\appendix
\section{Response of a chlorinated Si(100) surface to changes in supply and temperature}
\label{app:response}

\subsection{Question and model}

Chlorine atoms strike a Si(100) surface held at 400 K, and silicon leaves as SiCl$_2$. In which direction, and by how much, do the steady chlorine coverage and the silicon removal rate respond when the atom flux is raised, when the surface is warmed, or when the supply is shut off?

The model surface has $N$ adsorption sites per unit area, and each site holds at most one Cl atom. The coverage $\theta$ is the occupied fraction of sites. An atom flux $F$ sticks with probability $s$ on a bare site and with probability zero on an occupied one. The adsorbed atoms are distributed at random, and SiCl$_2$ forms from pairs of them, so that it leaves at the rate $kN\theta^2$ per unit area. Each departure removes one Si atom and two Cl atoms, and the silicon exposed beneath keeps $N$ constant. There is no other loss of chlorine and no ion bombardment. The coverage then obeys
\begin{equation}
N\frac{d\theta}{dt}=sF(1-\theta)-2kN\theta^2 .
\label{eq:balance}
\end{equation}

The desorption constant is $k=\nu\exp(-E/k_{\mathrm B}T)$, where $T$ is the surface temperature. The quantities $s$, $\nu$, $E$ and $N$ do not depend on $T$, and $F$ is set independently of it. The assumed parameters are $N={}$7 × 10¹⁴ cm$^{-2}$, $s={}$0.5, $\nu={}$10¹³ s$^{-1}$ and $E={}$2.4 eV. The reference flux is $F={}$10¹⁶ cm$^{-2}$\,s$^{-1}$. All numerical results below are therefore results of this model.

\subsection{Steady state and its sensitivities}

Setting the left side of Eq.~(\ref{eq:balance}) to zero gives $\theta^2+a\theta-a=0$, whose positive root is
\begin{equation}
\theta=\frac{-a+\sqrt{a^2+4a}}{2}=\frac{2}{1+\sqrt{1+4/a}},\qquad a=\frac{sF}{2kN}.
\label{eq:theta}
\end{equation}
The second form avoids the subtraction of nearly equal numbers when $a$ is large. The bare fraction follows from the quadratic as $1-\theta=\theta^2/a$. The silicon removal rate per unit area can be written in two ways,
\begin{equation}
R=kN\theta^2=\frac{sF}{2}(1-\theta).
\label{eq:rate}
\end{equation}
For $a\to0$ the coverage vanishes and $R\to sF/2$: supply sets the rate. For $a\to\infty$ the surface fills and $R\to kN$: desorption sets the rate. At finite $a$, $R$ lies below both $sF/2$ and $kN$.

To find the response to flux, take the logarithmic differential of both forms of $R$ at fixed $k$. The first gives $d\ln R=2\,d\ln\theta$. The second gives $d\ln R=d\ln F-\theta\,d\ln\theta/(1-\theta)$. Eliminating $d\ln\theta$ yields
\begin{equation}
\epsilon_F\equiv\frac{\partial\ln R}{\partial\ln F}=\frac{2(1-\theta)}{2-\theta}.
\label{eq:epsF}
\end{equation}
Since $\theta$ depends on $F$ and $k$ through $F/k$, multiplying both by one factor multiplies $R$ by that factor. The two sensitivities therefore add up to one, and
\begin{equation}
\epsilon_k\equiv\frac{\partial\ln R}{\partial\ln k}=\frac{\theta}{2-\theta},\qquad
\frac{\partial\ln R}{\partial\ln T}=\frac{\theta}{2-\theta}\,\frac{E}{k_{\mathrm B}T}.
\label{eq:epsk}
\end{equation}
Both sensitivities are positive for $0<\theta<1$. More flux raises the coverage and the rate. A higher temperature lowers the coverage, because it lowers $a$, and yet raises the rate.

The crossover can be placed at $\theta=1/2$, which requires $a=1/2$, or $kN=sF$. Solving for the temperature gives
\begin{equation}
T_{1/2}=\frac{E}{k_{\mathrm B}\ln[\nu N/(sF)]},
\label{eq:Thalf}
\end{equation}
which is 995.8 K at the reference flux. Below this temperature more than half of the sites are occupied; above it, fewer than half.

At 400 K the desorption constant is $k={}$5.77 × 10⁻¹⁸ s$^{-1}$, and $a={}$6.19 × 10¹⁷. The bare fraction is 1.62 × 10⁻¹⁸, and silicon leaves at 0.00404 cm$^{-2}$\,s$^{-1}$. This is the reference state for the changes that follow.

The steady state is also reached quickly while the reference flux is on. Let $\delta=\theta-\theta_{\mathrm s}$ be the departure from the steady coverage $\theta_{\mathrm s}$. Subtracting the steady balance from Eq.~(\ref{eq:balance}) gives
\begin{equation}
\frac{d\delta}{dt}=-\left[\frac{sF}{N}+2k(\theta+\theta_{\mathrm s})\right]\delta .
\label{eq:relax}
\end{equation}
The bracket is at least $sF/N$, so $\delta$ shrinks by a factor $e$ or more in each interval $N/(sF)={}$0.140 s.

\subsection{Change 1: more flux at the reference temperature}

\textbf{Reasoning.} The flux is multiplied by 10 at 400 K. The sign of the response is positive for both coverage and rate. The size is limited by the number of sites still bare: the new coverage $\theta'$ cannot exceed one. With $1-\theta=\theta^2/a$, the relative gain obeys
\begin{equation}
\frac{R'}{R}-1=\frac{\theta'^2}{\theta^2}-1<\frac{1-\theta^2}{\theta^2}=\frac{1+\theta}{a}<\frac{2}{a}.
\label{eq:bound}
\end{equation}
No increase in flux, however large, can raise the rate by a larger fraction than 3.23 × 10⁻¹⁸.

\textbf{Calculation.} The gain is $(\theta'-\theta)(\theta'+\theta)/\theta^2$, with $\theta'-\theta$ taken as the difference of the two bare fractions. The result is 2.91 × 10⁻¹⁸. The bare fraction falls from 1.62 × 10⁻¹⁸ to 1.62 × 10⁻¹⁹. The additional atoms meet occupied sites and do not stick.

\subsection{Change 2: a modest rise in temperature}

\textbf{Reasoning.} The surface is warmed from 400 K to 420 K at the reference flux. The rate rises and the coverage falls. The exponent $\partial\ln R/\partial\ln T$ in Eq.~(\ref{eq:epsk}) decreases as $T$ rises, since both $\theta$ and $E/(k_{\mathrm B}T)$ decrease. Its values at the two ends of the interval therefore bracket the response: $R$ must grow by a factor between 25.4 and 29.9.

\textbf{Calculation.} The ratio of the rates is
\begin{equation}
\frac{R'}{R}=\left(\frac{\theta'}{\theta}\right)^2
\exp\left[\frac{E}{k_{\mathrm B}}\left(\frac1T-\frac1{T'}\right)\right],
\label{eq:tempratio}
\end{equation}
which gives a factor 27.5. By the second form of Eq.~(\ref{eq:rate}), the bare fraction at fixed flux is proportional to $R$. It grows by this same factor, from 1.62 × 10⁻¹⁸ to 4.45 × 10⁻¹⁷. A temperature rise of 20 K thus acts far more strongly on the rate than the flux increase of Change~1.

\subsection{Change 3: the supply is shut off}

\textbf{Reasoning.} With $F=0$ the final steady state has neither coverage nor removal. The sign of both responses is negative. Their size after a finite time is a separate matter, because chlorine can leave by desorption alone, and that process is slow at 400 K. The steady-state formula gives the destination and Eq.~(\ref{eq:balance}) gives the time needed to approach it.

\textbf{Calculation.} Starting from coverage $\theta_0$ at $t=0$, Eq.~(\ref{eq:balance}) without supply integrates to
\begin{equation}
\theta(t)=\frac{\theta_0}{1+2k\theta_0t},\qquad t_{1/2}=\frac{1}{2k\theta_0}.
\label{eq:decay}
\end{equation}
After 3600 s the coverage has fallen by a fraction 4.16 × 10⁻¹⁴. The removal rate, being proportional to $\theta^2$, has fallen by less than twice this fraction. Halving the coverage takes 8.66 × 10¹⁶ s. Integrating $kN\theta^2$ over all later times gives $N\theta_0/2$ silicon atoms per unit area, one for every two chlorine atoms stored at shut-off.

A reduced but finite flux shows the same separation between destination and path. To hold a steady coverage of one half at 400 K, the flux would have to be $kN/s={}$0.00808 cm$^{-2}$\,s$^{-1}$. Any remaining supply opposes the loss of chlorine, so the coverage after a given time is no lower than Eq.~(\ref{eq:decay}) allows.

\subsection{Change 4: a large rise in temperature}

\textbf{Reasoning.} The surface is now taken from 400 K to 1000 K at the reference flux. This lies above $T_{1/2}$, so the coverage must drop below one half. The second form of Eq.~(\ref{eq:rate}) then places the rate between $sF/4$ and $sF/2$, that is, between 1.25 × 10¹⁵ and 2.50 × 10¹⁵ cm$^{-2}$\,s$^{-1}$. The full-coverage expression $kN$ must overestimate it by more than a factor of four.

\textbf{Calculation.} Here $a={}$0.445, $\theta={}$0.481 and $R={}$1.30 × 10¹⁵ cm$^{-2}$\,s$^{-1}$. The expression $kN$ is too large by a factor $1/\theta^2={}$4.33. The local slope of an Arrhenius plot shows the change of control as well. From Eq.~(\ref{eq:epsk}), the apparent activation energy is
\begin{equation}
E_{\mathrm{app}}=k_{\mathrm B}T^2\frac{\partial\ln R}{\partial T}=\frac{\theta}{2-\theta}\,E ,
\label{eq:Eapp}
\end{equation}
which equals 0.759 eV at 1000 K, compared with the assumed barrier of 2.4 eV. The difference arises because warming speeds up desorption from each occupied pair and at the same time reduces the number of pairs.

\subsection{Change 5: more flux on the hot surface}

\textbf{Reasoning.} At 1000 K the flux is again multiplied by 10. Many sites are now bare, and $\epsilon_F={}$0.684 before the change. As the surface fills, $\epsilon_F$ decreases to 0.274. The rate must therefore grow by a factor between 1.88 and 4.83, less than the factor applied to the flux.

\textbf{Calculation.} The coverage rises from 0.481 to 0.841, and the rate grows by a factor $(\theta'/\theta)^2={}$3.06. The same change of flux that left the rate at 400 K almost untouched is effective here because the bare fraction is no longer small. Table~\ref{tab:response} collects the steady states.

The steady removal rate at the reference flux is compared with that at 10 times this flux in the plot of $R$ against surface temperature, with $N$, $s$, $\nu$ and $E$ held at their assumed values. On the cooler side the two curves merge along the full-coverage rate $kN$, so the added flux has almost no effect. On the hotter side they separate, and each bends towards its own supply limit $sF/2$, the curve for the raised flux doing so at a higher temperature.

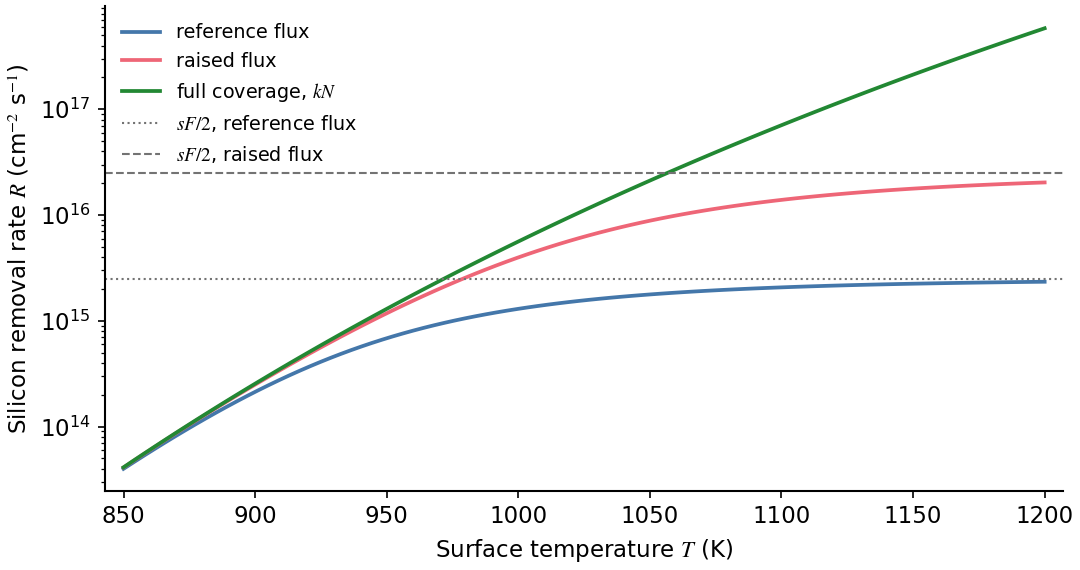

\begin{table}[h]
\caption{Steady states of the model. The reference flux is 10¹⁶ cm$^{-2}$\,s$^{-1}$.}
\label{tab:response}
\begin{tabular}{llll}
\hline
$T$ (K) & Flux / reference flux & Bare fraction $1-\theta$ & $R$ (cm$^{-2}$\,s$^{-1}$)\\
\hline
400 & 1 & 1.62 × 10⁻¹⁸ & 0.00404\\
400 & 10 & 1.62 × 10⁻¹⁹ & 0.00404\\
420 & 1 & 4.45 × 10⁻¹⁷ & 0.111\\
1000 & 1 & 0.519 & 1.30 × 10¹⁵\\
1000 & 10 & 0.159 & 3.97 × 10¹⁵\\
\hline
\end{tabular}
\end{table}

The coverage thus decides which change is effective. Near $\theta=1$, $\epsilon_k$ is close to one and the rate follows the desorption constant. Near $\theta=0$, $\epsilon_F$ is close to one and the rate follows the supply. The two sensitivities are equal when $2(1-\theta)=\theta$, at $\theta=2/3$; there, a small fractional change in $F$ and an equal fractional change in $k$ alter the removal rate equally.